# Failure-probability bound from a run with no failures

I simulate 1000 SRAM cells for read stability, each with its own random draw of the device parameters, and every cell passes. The estimate "failures divided by cells" is then zero, and what I want is an upper bound on the failure probability that zero failures can support.

## Conventions and claim

Let $X_i$ be the read noise margin of cell $i$, for $i=1,\dots,n$. A cell fails if $X_i\le 0$. The draws are independent and come from one distribution, so each cell fails with the same unknown probability $p=P(X_i\le 0)$. Let $K$ be the number of failures among the $n$ cells, with $n$ fixed before the run.

A bounding rule is a list of numbers $U(0),U(1),\dots,U(n)$ in $[0,1]$, fixed before the run. After $K$ failures I report $p\le U(K)$. The report is a miss if $p>U(K)$. The rule has confidence level $1-\alpha$, with $0<\alpha<1$, if

$$P_p\big(p>U(K)\big)\le\alpha\qquad\text{for every } p\in[0,1].$$

The probability here refers to repeated runs at fixed $p$. It is not a probability distribution for $p$.

**Claim.** The smallest value that a rule of level $1-\alpha$ can report after zero failures is

$$p_u=1-\alpha^{1/n}.$$

The claim has two halves. Some rule of level $1-\alpha$ has $U(0)=p_u$ (validity), and no such rule has $U(0)<p_u$ (sharpness). I prove both halves twice, first from the failure count and then from the ranks of the margins.

## First route: inverting the count

**The probability of a clean run.** A single cell passes with probability $1-p$. The cells are independent, so

$$P_p(K=0)=(1-p)^n.$$

This function falls strictly from 1 at $p=0$ to 0 at $p=1$. It therefore equals $\alpha$ at one point, found by taking the $n$th root:

$$(1-p)^n=\alpha\quad\Longrightarrow\quad p=1-\alpha^{1/n}=p_u.$$

For $p<p_u$ a clean run has probability above $\alpha$, and for $p>p_u$ it has probability below $\alpha$.

How large can the failure probability be before a clean run becomes less likely than $\alpha$? The plot shows $(1-p)^n$ against $p$ for $n=$ 1000 cells, with $\alpha=$ 0.05 as the horizontal line. The curve falls through this line at $p_u=$ 0.00299, so a clean run is more likely than $\alpha$ to the left of the crossing and less likely to the right.

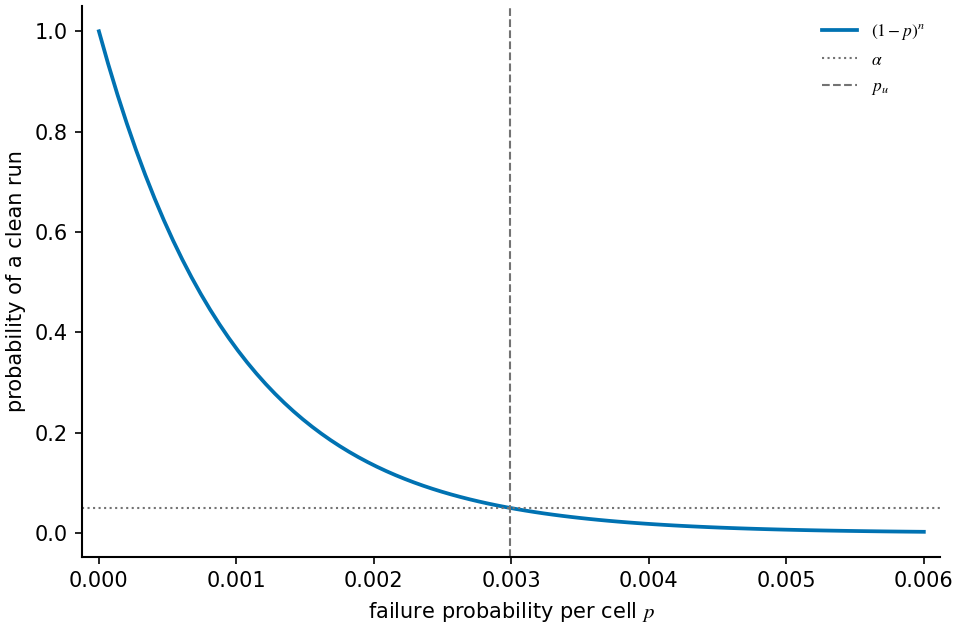

**Sharpness.** Suppose a rule has $U(0)=u<p_u$. I pick a $p$ with $u<p<p_u$. At this $p$ every clean run is a miss, so the miss probability is at least $(1-p)^n$, which exceeds $\alpha$. The rule does not have level $1-\alpha$.

**Validity.** I need a complete rule, because the level is a property of the whole list. For each $k$ let $U(k)$ be the largest $p$ that satisfies

$$P_p(K\le k)\ge\alpha .$$

Such a largest value exists: the left side is continuous in $p$ and equals 1 at $p=0$. For $k=0$ the condition reads $(1-p)^n\ge\alpha$, so $U(0)=p_u$.

Now I fix any $p$. If the outcome $k$ gives a miss, then $p>U(k)$, and since $U(k)$ is the largest value meeting the condition, $P_p(K\le k)<\alpha$. If no outcome gives a miss, there is nothing to prove. Otherwise let $k^*$ be the largest outcome that does. All misses lie in $\{0,\dots,k^*\}$, hence

$$P_p(\text{miss})\le P_p(K\le k^*)<\alpha .$$

The rule has level $1-\alpha$ and reports $p_u$ after a clean run. Both halves of the claim are proved.

## Second route: ranking the margins

This route starts from the margins themselves and asks how much of their distribution lies below the worst cell I have seen. It uses no binomial count.

Let $F(x)=P(X_i\le x)$ be the distribution function of the margin, taken as continuous. Let $X_{(1)}$ be the smallest of the $n$ simulated margins, and define

$$V=F\big(X_{(1)}\big).$$

$V$ is the probability that a fresh cell does no better than the worst simulated one. It is random because $X_{(1)}$ is.

**Moments from symmetry.** I imagine $k$ further cells drawn independently from the same distribution, and I compute in two ways the probability that all of them have margins above $X_{(1)}$.

- Given the first $n$ cells, each fresh cell lies above $X_{(1)}$ with probability $1-V$. All $k$ do so with probability $(1-V)^k$. Averaged over the first $n$ cells, this is $E[(1-V)^k]$.
- The same event says that the smallest of all $n+k$ margins belongs to one of the first $n$ cells. Since $F$ is continuous, ties have probability zero. Since the cells are interchangeable, the smallest margin is equally likely to sit at any of the $n+k$ positions. The probability is $n/(n+k)$.

Therefore

$$E\big[(1-V)^k\big]=\frac{n}{n+k},\qquad k=0,1,2,\dots$$

**From the moments to the distribution.** Put $W=1-V$, which lies in $[0,1]$. The density $n\,w^{n-1}$ on $[0,1]$ has the moments

$$\int_0^1 w^k\,n\,w^{n-1}\,dw=\frac{n}{n+k},$$

the same as those of $W$. By Hausdorff's theorem a distribution on a bounded interval is fixed by its moments, so this is the density of $W$. For $0\le u\le1$,

$$P(V>u)=P(W<1-u)=\int_0^{1-u}n\,w^{n-1}\,dw=(1-u)^n .$$

The result does not depend on $F$. Setting $u=p_u$ gives $P(V>p_u)=\alpha$.

**Validity.** I take the rule that reports $p_u$ after zero failures and 1 after any other outcome. A miss needs $K=0$ and $p>p_u$. If $K=0$, every margin is positive, so $X_{(1)}>0$ and

$$p=F(0)\le F\big(X_{(1)}\big)=V .$$

A miss therefore implies $V>p_u$, and its probability is at most $\alpha$, whatever the value of $p$.

**Sharpness.** Suppose a rule has $U(0)=u<p_u$. I choose a continuous margin distribution with $F(0)=p$ and $u<p<p_u$. If $V>p$, then $F(X_{(1)})>F(0)$, which forces $X_{(1)}>0$ and thus $K=0$. Each such run is a miss, so

$$P_p(\text{miss})\ge P(V>p)=(1-p)^n>(1-p_u)^n=\alpha .$$

The rule fails the requirement. The claim is proved again.

## The logarithmic form and the rule of three

With $L=\ln(1/\alpha)$ the bound reads $p_u=1-e^{-L/n}$. For $x>0$,

$$1-e^{-x}=\int_0^x e^{-t}\,dt,\qquad 1-t<e^{-t}<1\quad(t>0),$$

and integration of the inequalities gives $x-x^2/2<1-e^{-x}<x$. With $x=L/n$,

$$\frac{L}{n}-\frac{L^2}{2n^2}<p_u<\frac{L}{n}.$$

So $L/n$ lies above $p_u$, and quoting it in place of $p_u$ keeps the confidence level. The relative difference vanishes as $n\to\infty$ at fixed $\alpha$.

At 95 percent confidence, $L=$ 2.9957. This is below 3, so $3/n$ is also a valid bound.

For my 1000 cells at this level:

- the bound is $p_u=$ 0.0029912;
- the logarithmic form gives $L/n=$ 0.0029957;
- the rule of three gives $3/n=$ 0.0030000;
- the inequality above limits the excess of $L/n$ over $p_u$ to less than 4.49 × 10⁻⁶.

The choice of level enters as follows.

| Confidence in percent | $p_u$ | $L/n$ |
|---|---|---|
| 90 | 0.002300 | 0.002303 |
| 95 | 0.002991 | 0.002996 |
| 99 | 0.004595 | 0.004605 |

**What this says about an array.** In an array of 10⁶ cells, each with failure probability $p$, the expected number of failing cells is the array size times $p$. The clean run bounds this expectation by 2991 at 95 percent confidence. A clean run of 1000 cells is therefore no demonstration that such an array is free of read failures.

**What a stricter target costs.** To show $p\le p_t$ with a clean run, I need $1-\alpha^{1/n}\le p_t$, or $\ln\alpha\ge n\ln(1-p_t)$. Division by the negative number $\ln(1-p_t)$ reverses the inequality:

$$n\ge\frac{\ln\alpha}{\ln(1-p_t)} .$$

For a target $p_t=$ 10⁻⁶ at 95 percent confidence, the right side is 2.996 × 10⁶. The run must have at least that many cells, and all of them must pass.

## What the first route assumes

**Independent cells.** The product $(1-p)^n$ rests on this. Suppose a seeding error makes the simulator repeat each parameter draw in $m$ cells, with $m$ a divisor of $n$. The run then holds $n/m$ independent cells, a clean run has probability $(1-p)^{n/m}$, and the bound becomes $1-\alpha^{m/n}$. With $m=$ 10 the 1000 cells support a bound of 0.02951, not 0.002991.

**A common failure probability, which can be relaxed.** Let independent cells have different failure probabilities $p_i$ with mean $\bar p$. The inequality of arithmetic and geometric means gives

$$P(K=0)=\prod_{i=1}^n(1-p_i)\le(1-\bar p)^n .$$

If $\bar p>p_u$, a clean run still has probability below $\alpha$. The rule that reports $p_u$ after a clean run and 1 otherwise thus bounds $\bar p$ at the same level.

**A pass or fail verdict for each cell.** The size of the margin never enters, and its distribution may have any shape. The failure limit has to be fixed before the run.

**A rule fixed before the run.** Suppose I repeat whole runs of $n$ cells until one is clean and then report $p_u$ from that run alone. For any $p<1$ each run is clean with the positive probability $(1-p)^n$, so a clean run arrives with probability one. For $p_u<p<1$ this procedure misses with probability one.

## What the second route assumes

**Independent margins from one distribution.** Independence gives the factor $(1-V)^k$, and the common distribution gives the equal chances of all positions. The extension to unequal $p_i$ does not follow from this argument, because unequal cells are not interchangeable.

**A continuous margin distribution, which can be supplied by construction.** If I have just the verdicts, and $0<p<1$, I attach to each failing cell a number drawn uniformly from $(0,p)$ and to each passing cell one drawn uniformly from $(p,1)$. The density of this number is $p\cdot\frac1p=1$ on the first interval and $(1-p)\cdot\frac{1}{1-p}=1$ on the second. The numbers are independent and uniform on $(0,1)$, and a cell passes if its number exceeds $p$. The proof then applies to these numbers with the failure limit at $p$. The construction needs no knowledge of $p$ in practice, since it serves the proof and not the report. At $p=0$ no miss is possible, and at $p=1$ no run is clean.

**No failure limit fixed in advance.** With true continuous margins, $V\le p_u$ holds with probability $1-\alpha$, and this statement contains no limit. When it holds, $F(x)\le p_u$ for every $x\le X_{(1)}$ at once. I may therefore choose the read-margin limit after seeing the data, provided that it does not exceed the worst simulated margin.

## What both routes leave to the simulator

Both proofs bound the failure probability of the distribution that the simulator samples. Let the computed margin $\hat X$ differ from the converged solution $X$ of the same device model by at most $\delta$ in every cell. Then $X\le0$ implies $\hat X\le\delta$, so

$$P(X\le0)\le P(\hat X\le\delta).$$

If I set the limit for the computed margin at $\delta$ before the run and all $n$ cells exceed it, $p_u$ bounds the right side and with it the failure probability of the converged model. Cells whose solution does not converge have no such $\delta$. If I count them as failures, the inequality still holds, but a run that contains one is no longer clean.